## Sparsity of the optimal source for a fixed thick mask

A thick mask changes its diffracted amplitudes with the direction of illumination. Each part of the source therefore forms its own image, with its own edge shifts and edge slopes. When the mask is fixed and the source is free, the choice of source is a linear programme. For $J$ controlled edges it has an optimal solution with at most $2J-1$ bright pixels, however finely the source is divided.

### Premises and notation

1. The source consists of $N$ pixels. Pixel $s$ emits a quasi-monochromatic plane wave with random complex amplitude $c_s$. Different pixels are mutually incoherent, so $\langle c_s c_{s'}^*\rangle = S_s\,\delta_{ss'}$ with pixel intensity $S_s\ge 0$.
2. The mask, the projection optics and the focus are fixed and respond linearly to the field. A unit wave from pixel $s$ gives the wafer field $\mathbf E_s(x)$, which contains the full thick-mask response for that direction.
3. The $J$ edge positions $x_j$ are prescribed. Each has to lie at the threshold intensity $T>0$.
4. The fields are differentiable in $x$. There is no upper limit on a pixel intensity; limits are added in a later section.

The wafer intensity is the average of the squared total field:

$$
I(x)=\Big\langle\Big|\sum_s c_s\mathbf E_s(x)\Big|^2\Big\rangle
=\sum_{s,s'}\langle c_sc_{s'}^*\rangle\,\mathbf E_s\cdot\mathbf E_{s'}^*
=\sum_s S_s I_s(x),\qquad I_s=|\mathbf E_s|^2 .
$$

The image is linear in the $S_s$, although it is quadratic in the fields. No thin-mask assumption enters, because each $\mathbf E_s$ may depend on $s$ in any way.

Let $n_j=+1$ if the bright side of edge $j$ lies at larger $x$, and $n_j=-1$ if it lies at smaller $x$. Define

$$
b_{js}=I_s(x_j)\ge 0,\qquad g_{js}=n_j\,\frac{dI_s}{dx}(x_j).
$$

With the $J\times N$ matrices $B=(b_{js})$ and $G=(g_{js})$, the edge intensities are $(BS)_j$ and the slopes towards the bright side are $(GS)_j$.

### The linear programme

The task is to maximise the smallest of the $J$ slopes. Let $t$ be a common lower bound for them. Then

$$
\text{maximise } t\quad\text{subject to}\quad BS=T\mathbf 1,\qquad GS\ge t\mathbf 1,\qquad S\ge 0,
$$

where $\mathbf 1$ is the column of $J$ ones and inequalities hold component by component. For given $S$ the largest permitted $t$ is $\min_j(GS)_j$, so this programme is the original task. Its objective and all its constraints are linear in $(S,t)$.

**An optimum exists if a feasible source exists.** Suppose that pixel $s$ has $b_{js}=0$ at every edge. The function $I_s$ is nonnegative and differentiable, so each $x_j$ is a minimum of it and $dI_s/dx=0$ there. The pixel affects neither $BS$ nor $GS$ and may be switched off. For every other pixel, some $b_{js}$ is positive. Since all terms of $(BS)_j=T$ are nonnegative,

$$
0\le S_s\le \frac{T}{\max_j b_{js}} .
$$

The remaining feasible set is closed and bounded, and $\min_j(GS)_j$ is continuous on it. The maximum $t^*$ is therefore attained. If $t^*>0$, every controlled edge has its bright side where it was prescribed. The pixel count below does not depend on the sign of $t^*$.

### The sparsity theorem

**Theorem.** If a feasible source exists, there is an optimal source with at most $2J-1$ bright pixels.

**Proof.** Take an optimal source $S$ with $K$ bright pixels and suppose $K\ge 2J$. Look for a change $d$ of the source, zero on all dark pixels, which leaves the edge intensities unchanged and changes all slopes by the same amount $\tau$:

$$
Bd=0,\qquad Gd-\tau\mathbf 1=0 .
$$

These are $2J$ homogeneous linear equations for $K+1$ unknowns, namely the $K$ components of $d$ and the number $\tau$. As $K+1>2J$, there is a solution $(d,\tau)\ne(0,0)$. In this solution $d\neq 0$, because $d=0$ would give $\tau\mathbf 1=0$ and hence $\tau=0$.

*Step 1: $\tau=0$.* If $\tau\ne0$, choose the overall sign of $(d,\tau)$ so that $\tau>0$. For small $\varepsilon>0$ the source $S+\varepsilon d$ is still nonnegative, because $d$ changes only pixels with $S_s>0$. It satisfies $B(S+\varepsilon d)=T\mathbf 1$, and each of its slopes exceeds the old one by $\varepsilon\tau$. Its worst slope is $t^*+\varepsilon\tau>t^*$, which contradicts optimality.

*Step 2: a pixel can be switched off.* Now $Bd=0$ and $Gd=0$ with $d\ne 0$. Choose the sign of $d$ so that at least one component is negative, and set

$$
\alpha=\min_{d_s<0}\frac{S_s}{|d_s|}>0 .
$$

The source $S+\alpha d$ is nonnegative. It has the same edge intensities and the same slopes as $S$, so it is optimal. The pixel that attains the minimum is now dark, and no dark pixel has become bright.

Each repetition lowers the number of bright pixels by at least one. The procedure ends with an optimal source for which $K\le 2J-1$. $\qquad\blacksquare$

The number has a direct reading. There are $J$ intensity conditions and $J$ slopes, which makes $2J$ numbers to preserve. One condition is released because a common rise of all slopes is excluded by optimality.

**One edge.** For $J=1$ the theorem gives a single pixel. This can be checked directly. With the pixels of zero edge intensity switched off,

$$
\sum_s g_sS_s=\sum_s\frac{g_s}{b_s}\,b_sS_s\le T\max_s\frac{g_s}{b_s},
$$

and equality is reached by lighting one pixel with the largest ratio $g_s/b_s$.

### Two extensions of the counting argument

**Dependent edge data.** Let $\rho$ be the rank of the $2J\times(N+1)$ matrix

$$
\begin{pmatrix}B&0\\ G&-\mathbf 1\end{pmatrix}.
$$

The proof needs a nonzero solution of the homogeneous equations, and one exists whenever $K+1>\rho$. The bound thus becomes $K\le\rho-1$.

Consider a space with edges at $x=\mp x_0$ in a grating of period $p$, and let every pixel send two neighbouring orders through the pupil. With $\theta=2\pi x/p$ and $\theta_0=2\pi x_0/p$, each pixel image has the form $I_s=u+v\cos\theta+w\sin\theta$. Denote the left and right edges by $L$ and $R$, with $n_L=+1$ and $n_R=-1$. Then

$$
b_L-b_R=-2w\sin\theta_0,\qquad \frac{p}{2\pi}(g_L-g_R)=2w\cos\theta_0 ,
$$

so that

$$
\frac{p}{2\pi}\sin\theta_0\,(g_L-g_R)+\cos\theta_0\,(b_L-b_R)=0
$$

for every pixel. The last column of the matrix obeys the same relation, since its entries in the two slope rows are equal. The four rows are dependent, $\rho\le 3$, and two bright pixels suffice.

**Limited pixel intensity.** Add the constraints $S_s\le c_s^{\max}$, and assume that a feasible source still exists. Apply the proof to the pixels with $0<S_s<c_s^{\max}$, and let $d$ vanish on all others. Step 1 is unchanged. In step 2, move along $d$ until the first of these pixels reaches either limit. Hence some optimal source has at most $2J-1$ pixels at intermediate intensity, while the others are dark or at their upper limit.

### A certificate of optimality

A proposed sparse source can be proved optimal without a search. Choose numbers $\lambda_j$ of any sign and $\mu_j\ge0$ with $\sum_j\mu_j=1$, and define for each pixel

$$
f_s=\sum_j\left(\lambda_jb_{js}-\mu_jg_{js}\right).
$$

Let $(S,t)$ be feasible. A weighted mean of the slopes is at least $t$, so

$$
t\le\sum_j\mu_j(GS)_j=\sum_sS_s\Big(\sum_j\lambda_jb_{js}-f_s\Big)=T\sum_j\lambda_j-\sum_sf_sS_s .
$$

If all $f_s\ge0$, then $t\le T\sum_j\lambda_j$ for every feasible source. A source that reaches this value is optimal. Equality requires $S_s=0$ wherever $f_s>0$, and $(GS)_j=t$ wherever $\mu_j>0$.

### Both edges of a space with thick-mask asymmetry

**Model.** Consider equal lines and spaces of period $p=$ 60 nm on the wafer scale, imaged at wavelength 13.5 nm and numerical aperture 0.33. The space has width $p/2$ and edges at $x=\mp p/4$. The optics is free of aberrations, in focus, and transmits every order inside the pupil with unit factor. The source has five pixels on the axis perpendicular to the lines, at pupil coordinates $\sigma$ listed below. The electric field is parallel to the lines, so the orders add as scalars.

Order $m$ lies at $\sigma+m\kappa$ in a pupil of unit radius, with $\kappa=$ 0.682. For every pixel, $|\sigma|+\kappa<1$ and $2\kappa-|\sigma|>1$. The orders $-1,0,1$ pass, and all others are blocked.

The thick mask is modelled by a bright space of unit amplitude, dark lines, and a narrow extra source of field at each edge. Apart from the phase factor of the incident wave, the field in one period is

$$
F_s(x)=\Theta\!\left(\tfrac p4-|x|\right)+p\,\delta_L\,\delta\!\left(x+\tfrac p4\right)+p\,\delta_R\,\delta\!\left(x-\tfrac p4\right),
$$

where $\Theta$ is the unit step and $\delta(\cdot)$ is the Dirac function. The complex edge strengths $\delta_L$ and $\delta_R$ depend on the pixel. Their values here are assumed:

| Pixel | $\sigma$ | Re $\delta_L$ | Im $\delta_L$ | Re $\delta_R$ | Im $\delta_R$ |
|---|---|---|---|---|---|
| 1 | -0.30 | -0.01 | 0.05 | -0.04 | 0.02 |
| 2 | -0.15 | -0.01 | 0.04 | -0.03 | 0.04 |
| 3 | 0 | -0.02 | 0.02 | -0.03 | 0.05 |
| 4 | 0.15 | -0.03 | 0.04 | -0.02 | 0.05 |
| 5 | 0.30 | -0.04 | 0.05 | -0.02 | 0.02 |

**Edge data.** The order amplitudes are $a_m=p^{-1}\int F_s\,e^{-2\pi imx/p}\,dx$ over one period. This gives

$$
a_0=\tfrac12+\delta_L+\delta_R,\qquad a_{\pm1}=\tfrac1\pi\pm i(\delta_L-\delta_R).
$$

With $\theta=2\pi x/p$, and without a common phase factor that leaves the intensity unchanged, the wafer field is

$$
E_s(\theta)=\tfrac12+\delta_L+\delta_R+\tfrac2\pi\cos\theta-2(\delta_L-\delta_R)\sin\theta .
$$

The left edge is at $\theta=-\pi/2$ and the right edge at $\theta=+\pi/2$. There

$$
E_L=\tfrac12+3\delta_L-\delta_R,\qquad E_R=\tfrac12+3\delta_R-\delta_L,\qquad
\frac{dE_s}{d\theta}=\pm\frac2\pi ,
$$

with the upper sign on the left. From $dI_s/d\theta=2\,\mathrm{Re}(E_s^*\,dE_s/d\theta)$ and $d\theta/dx=2\pi/p$, the intensity and the dimensionless slope $\gamma_{js}=p\,g_{js}$ are

$$
b_{js}=|E_{js}|^2,\qquad \gamma_{js}=8\,\mathrm{Re}\,E_{js},\qquad j=L,R .
$$

If the edge strengths were the same for all pixels, the ratio $b_L/b_R$ would be the same for all pixels too. For $b_L\ne b_R$ no source could then hold both edges at threshold. In this model, it is the dependence on the illumination direction that lets the source correct the asymmetry.

**Solution.** Light pixels 1, 3 and 5. Require both edges to lie at an assumed threshold $T=$ 0.25, measured in units of the squared unit amplitude, and both slopes to equal $\hat t=pt$:

$$
A\begin{pmatrix}S_1\\S_3\\S_5\\\hat t\end{pmatrix}=\begin{pmatrix}T\\T\\0\\0\end{pmatrix},\qquad
A=\begin{pmatrix}b_{L1}&b_{L3}&b_{L5}&0\\ b_{R1}&b_{R3}&b_{R5}&0\\ \gamma_{L1}&\gamma_{L3}&\gamma_{L5}&-1\\ \gamma_{R1}&\gamma_{R3}&\gamma_{R5}&-1\end{pmatrix}.
$$

The multipliers of the certificate follow from the same matrix. The conditions $f_1=f_3=f_5=0$ and $\mu_L+\mu_R=1$ read

$$
(\lambda_L,\lambda_R,-\mu_L,-\mu_R)\,A=(0,0,0,1),
$$

where $f_s$ is formed with $\gamma_{js}$ in place of $g_{js}$. The solution has $\mu_L=$ 0.527 and $\mu_R=$ 0.473, both positive, with $\lambda_L=$ 8.20 and $\lambda_R=$ 8.91. The pixel data and results are:

| Pixel | $b_L$ | $b_R$ | $\gamma_L$ | $\gamma_R$ | $S_s$ | $f_s$ |
|---|---|---|---|---|---|---|
| 1 | 0.2770 | 0.1522 | 4.08 | 3.12 | 0.106 | 0 |
| 2 | 0.2564 | 0.1828 | 4 | 3.36 | 0 | 0.0323 |
| 3 | 0.2210 | 0.2018 | 3.76 | 3.44 | 0.621 | 0 |
| 4 | 0.1898 | 0.2330 | 3.44 | 3.76 | 0 | 0.0394 |
| 5 | 0.1769 | 0.2305 | 3.20 | 3.84 | 0.470 | 0 |

The three bright intensities are positive, so the source is feasible. Multiplying the equation for the source from the left by the row of multipliers gives $\hat t=T(\lambda_L+\lambda_R)$. As no $f_s$ is negative, the certificate proves that the source is optimal among all sources built from the five pixels.

The image of the optimal source crosses the threshold at both prescribed edges. It is plotted across the space for $p=$ 60 nm and the tabulated edge strengths, together with the images of pixels 1 and 5 alone, each given the total intensity $S_1+S_3+S_5=$ 1.20 of the optimal source. Pixel 1 alone is too bright at the left edge and too dim at the right one, while pixel 5 alone errs in the opposite sense.

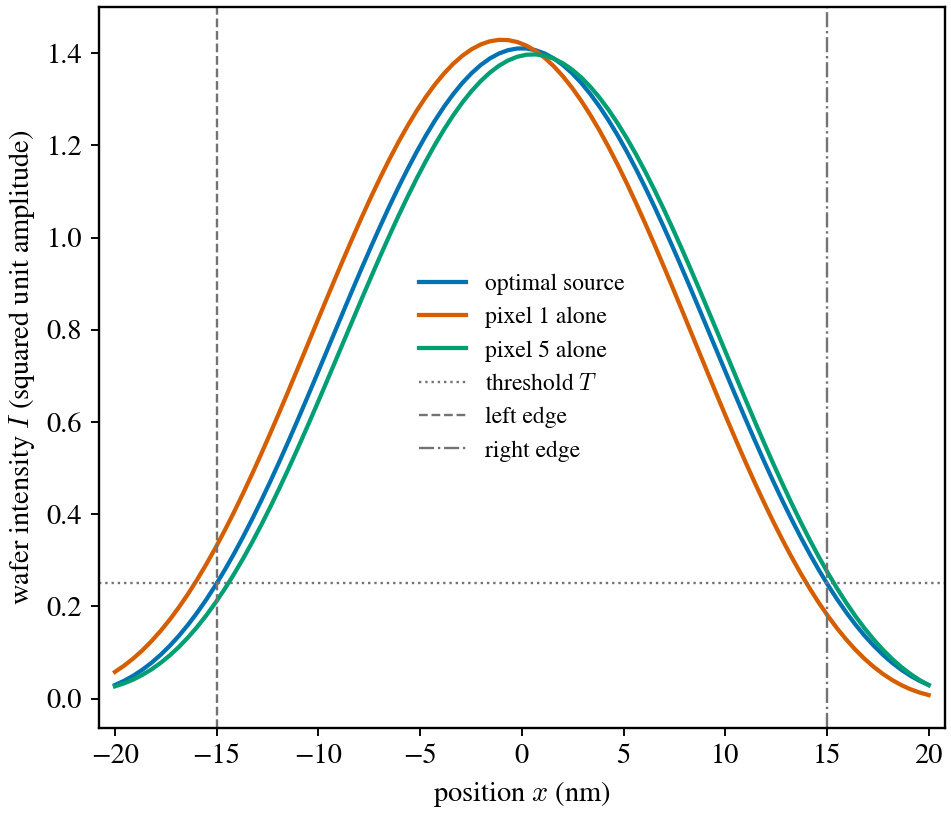

Its worst edge slope is $t^*=\hat t/p=$ 0.0713 nm$^{-1}$, and both edges have this slope. The normalised slope, which is the space width times $t^*/T$, is 8.55. For comparison, equal intensities in all five pixels give an edge intensity ratio $I(x_L)/I(x_R)=$ 1.12. No common change of dose can then bring both edges to threshold.

The optimal source is also unique. Since $f_2$ and $f_4$ are positive, every optimal source has pixels 2 and 4 dark. Since $\mu_L$ and $\mu_R$ are positive, both of its slopes equal $\hat t/p$. The remaining unknowns obey the equation with the invertible matrix $A$, which has one solution. Every optimal source in this model thus has three bright pixels. This is the number $2J-1$ for $J=2$, so the general bound for two edges cannot be lowered.